Optimal linear colour correction with sensor noise

1. Premises and notation

A pixel delivers several signals, and I want target colours from them by one fixed matrix. I write x for the column of target colours, c for the column of noise-free camera signals and n for the noise. The reading is

y = c + n.

My estimate of x is K y, with K a constant matrix and no added offset. E[·] averages over both the scenes and the noise. For two columns a and b I write

R_ab = E[a bᵀ].

These are second moments: the means are not subtracted. It follows that R_cx = R_xcᵀ.

My premises are:

(P1) All second moments are finite.
(P2) At given x and c the noise averages to zero: E[n | x, c] = 0.
(P3) The noise matrix N = E[n nᵀ] is positive definite.

P2 lets the noise variance depend on the signal, so photon shot noise is admitted. It also removes the cross moments. Averaging first over the noise at fixed x and c gives

E[n cᵀ] = E[ E[n | x, c] cᵀ ] = 0,
E[n xᵀ] = E[ E[n | x, c] xᵀ ] = 0.

Hence the moments of the reading are

E[x yᵀ] = R_xc,
E[y yᵀ] = R_cc + N.

I abbreviate S = R_cc + N. For any column v ≠ 0,

vᵀ S v = E[(vᵀc)²] + vᵀ N v > 0,

so S is positive definite and has an inverse, even if R_cc has none.

2. The error as a quadratic function of K

The quantity to minimise is the mean-square error, summed over the target components:

J(K) = E[ |x − K y|² ].

Since |v|² = tr(v vᵀ), I expand the product and average each term:

J(K) = tr(R_xx) − tr(K R_cx) − tr(R_xc Kᵀ) + tr(K S Kᵀ).

The two middle traces belong to a matrix and its transpose, so they are equal:

J(K) = tr(R_xx) − 2 tr(K R_cx) + tr(K S Kᵀ).

3. The minimum and its residual

I define

M = R_xc (R_cc + N)⁻¹ = R_xc S⁻¹

and complete the square about it. S is symmetric, so S Mᵀ = R_cx and M S Mᵀ = M R_cx. Therefore

tr[(K − M) S (K − M)ᵀ]
= tr(K S Kᵀ) − 2 tr(K S Mᵀ) + tr(M S Mᵀ)
= tr(K S Kᵀ) − 2 tr(K R_cx) + tr(M R_cx).

Inserting this in J(K) gives

J(K) = tr(R_xx − M R_cx) + tr[(K − M) S (K − M)ᵀ].

The first term does not contain K. The second is a sum of vᵀ S v over the rows vᵀ of K − M. It is never negative, and it vanishes if and only if every row is zero. So M is the unique minimiser, with residual

J(M) = tr(R_xx − M R_cx).

Two consequences follow.

First, if I take second moments from noisy readings, the average of y yᵀ already is S. Adding N to it again would count the noise twice.

Second, if the wanted colours are T x with a fixed matrix T, then R_xc is replaced by T R_xc and the optimum becomes T M. A later linear change of colour coordinates can therefore be applied after M.

4. Colour error and noise variance

To see what the noise term in S does, I separate the two sources of error. By P2 the cross term between x − K c and K n averages to zero, so

J(K) = E[ |x − K c|² ] + tr(K N Kᵀ).

The first term is the colour error that remains after averaging the output over the noise. The second is the noise variance in the output.

For a comparison I add a premise:

(P4) R_cc is positive definite.

The matrix that minimises the colour error by itself is then

M₀ = R_xc R_cc⁻¹.

This is the calculation of section 3 with S replaced by R_cc. The same completed square gives

E[ |x − K c|² ] = E₀ + tr[(K − M₀) R_cc (K − M₀)ᵀ],
E₀ = tr(R_xx − M₀ R_cx).

E₀ is the colour error that no matrix K can remove. What K controls is the excess colour error and the noise variance.

5. Axes on which signal and noise separate

Let L be the positive symmetric square root of N, so L² = N. The matrix L⁻¹ R_cc L⁻¹ is symmetric and positive definite. It has orthonormal eigenvectors u_k and eigenvalues λ_k > 0:

L⁻¹ R_cc L⁻¹ u_k = λ_k u_k.

I set w_k = L⁻¹ u_k. Then

w_jᵀ N w_k = δ_jk,
w_jᵀ R_cc w_k = λ_k δ_jk.

The combination w_kᵀ y thus carries noise of mean square 1 and signal of mean square λ_k. So λ_k is a signal-to-noise power ratio, and a small λ_k marks a poorly resolved direction.

Completeness of the u_k gives the two inverses

R_cc⁻¹ = Σ_k w_k w_kᵀ / λ_k,
(R_cc + N)⁻¹ = Σ_k w_k w_kᵀ / (1 + λ_k).

With b_k = R_xc w_k / λ_k the two colour matrices become

M₀ = Σ_k b_k w_kᵀ,
M = Σ_k s_k b_k w_kᵀ, where s_k = λ_k / (1 + λ_k).

The meaning of s_k shows up when I feed in a signal along N w_k. Since w_jᵀ N w_k = δ_jk,

M₀ N w_k = b_k,
M N w_k = s_k b_k.

The optimal matrix returns the same colour vector, shortened by s_k. Because s_k increases with λ_k, the shortening is strongest where the signal-to-noise ratio is lowest.

6. The price and the gain

Inserting these sums in the two error terms gives, for M,

noise variance = Σ_k s_k² |b_k|²,
excess colour error = Σ_k (1 − s_k)² λ_k |b_k|².

Since 1 − s_k = 1/(1 + λ_k), each pair of terms adds to

[λ_k² + λ_k] / (1 + λ_k)² · |b_k|² = s_k |b_k|².

Therefore

J(M) = E₀ + Σ_k s_k |b_k|²,
J(M₀) = E₀ + Σ_k |b_k|²,
J(M₀) − J(M) = Σ_k |b_k|² / (1 + λ_k).

To check that this is a trade with a definite optimum, I weight the noise matrix by a number t ≥ 0:

K_t = R_xc (R_cc + t N)⁻¹.

Its factors are λ_k/(λ_k + t). At t = 0 it is M₀ and at t = 1 it is M. The noise variance V and the excess colour error C are

V(t) = Σ_k |b_k|² λ_k² / (λ_k + t)²,
C(t) = Σ_k |b_k|² λ_k t² / (λ_k + t)².

Their derivatives are

V′(t) = −Σ_k 2 |b_k|² λ_k² / (λ_k + t)³,
C′(t) = Σ_k 2 |b_k|² λ_k² t / (λ_k + t)³.

If R_xc ≠ 0, at least one b_k is nonzero. Then V falls and C rises for t > 0, and

V′(t) + C′(t) = 2 (t − 1) Σ_k |b_k|² λ_k² / (λ_k + t)³.

The sum V + C falls up to t = 1 and rises beyond it. The matrix M gives up colour accuracy until a further loss would cost more than the variance it saves.

7. Illustration: a stacked photodiode pixel at 1000 electrons

I take a model pixel of the vertically stacked silicon kind, with three collecting layers and three narrow spectral bands: blue, green and red. The target x_j is the expected number of photons entering the stack in band j, divided by a common scale q.

Signal model. The assumed absorption coefficients are 25000, 7000 and 3000 cm⁻¹ for blue, green and red. The layers meet at assumed depths of 400 and 1200 nm, and the lowest ends at an assumed 5000 nm. I assume exponential absorption and one collected electron per photon absorbed in a layer, with no exchange between layers. A photon of band j is absorbed between the depths z_a and z_b with probability

∫ α_j exp(−α_j z) dz = exp(−α_j z_a) − exp(−α_j z_b).

These probabilities form the matrix G, with layers from top to bottom as rows and blue, green, red as columns:

0.632   0.244   0.113
0.318   0.324   0.189
0.050   0.402   0.475

The noise-free signals in electrons are c = A x with A = q G.

Scene model. Each x_j has an assumed mean μ = 0.5 and an assumed standard deviation σ = 0.2. Each pair of bands has an assumed correlation ρ = 0.8. Hence

(R_xx)_jj = μ² + σ²,
(R_xx)_jk = μ² + ρ σ² for j ≠ k.

A population with these moments and positive signals exists: let x_j = μ ± σ, where with probability ρ all three bands share one random sign and otherwise the signs are independent.

I read the 1000 electrons as the mean signal summed over the three layers. This fixes the scale:

q = 1000 / (μ Σ_ij G_ij) = 728 expected photons per band at x_j = 1.

Noise model. At fixed x I assume independent Poisson photon numbers in the three bands, with means q x_j. Independent sorting of Poisson photons into layers gives independent Poisson counts, whose variances equal their means c_i. I add independent zero-mean read noise with an assumed rms value σ_r = 10 electrons per layer. Averaging over the scenes gives

N = diag(E[c_i] + σ_r²),

with diagonal entries 460, 403 and 437 electrons², from top to bottom.

The two matrices. From c = A x I get R_xc = R_xx Aᵀ and R_cc = A R_xx Aᵀ. The determinant of G is 0.0272, so A is invertible. R_xx is positive definite, its eigenvalues being σ²(1 − ρ) twice and 3μ² + σ²(1 + 2ρ). Thus P4 holds, M₀ = A⁻¹ and E₀ = 0. Multiplied by q, the noise-free matrix M₀ reads

2.86   -2.59   0.35
-5.20   10.81   -3.07
4.10   -8.87   4.67

and the optimal matrix M, also multiplied by q, reads

1.11   0.32   -0.39
-0.09   0.70   0.54
-0.02   -0.02   1.12

Here the rows are blue, green and red, and the columns are the layers from top to bottom.

The axes, from the weakest to the strongest:

Axis 1: λ = 0.0365, s = 0.0352, |b|² = 0.220
Axis 2: λ = 2.33, s = 0.700, |b|² = 0.00346
Axis 3: λ = 876, s = 0.999, |b|² = 9.75 × 10⁻⁴

The errors, in units of x²:

With M₀: colour error 0, noise variance 0.225, total 0.225.
With M: colour error 0.00821, noise variance 0.00294, total 0.0111.

More than half of the noise variance of M₀ comes from axis 1, the axis that M shortens most. Dividing each total by three and taking the root gives the rms error per band: 0.274 with M₀ and 0.0610 with M. For this model pixel and scene population, the optimal matrix lowers the rms error by a factor of 4.49.

The total error has its minimum at t = 1, where the noise variance is still falling and the colour error is still rising. The curves show V, C and their sum for the matrices K_t of this model pixel, with the mean signal held at 1000 electrons and the read noise at 10 electrons per layer. Towards small t the total climbs towards the horizontal line, the error with M₀.

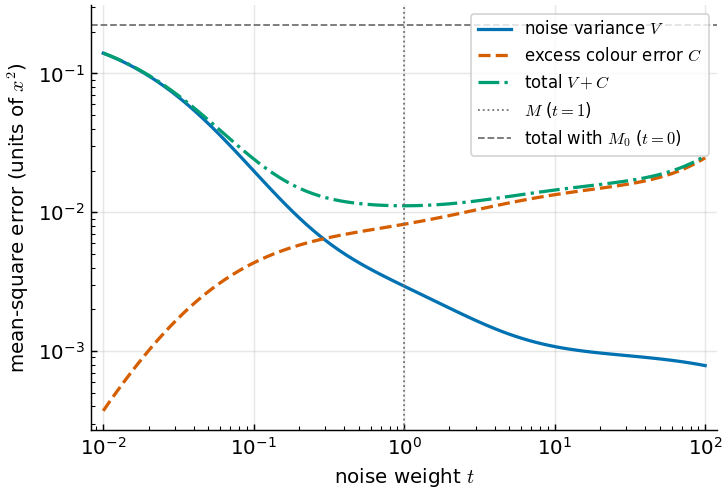

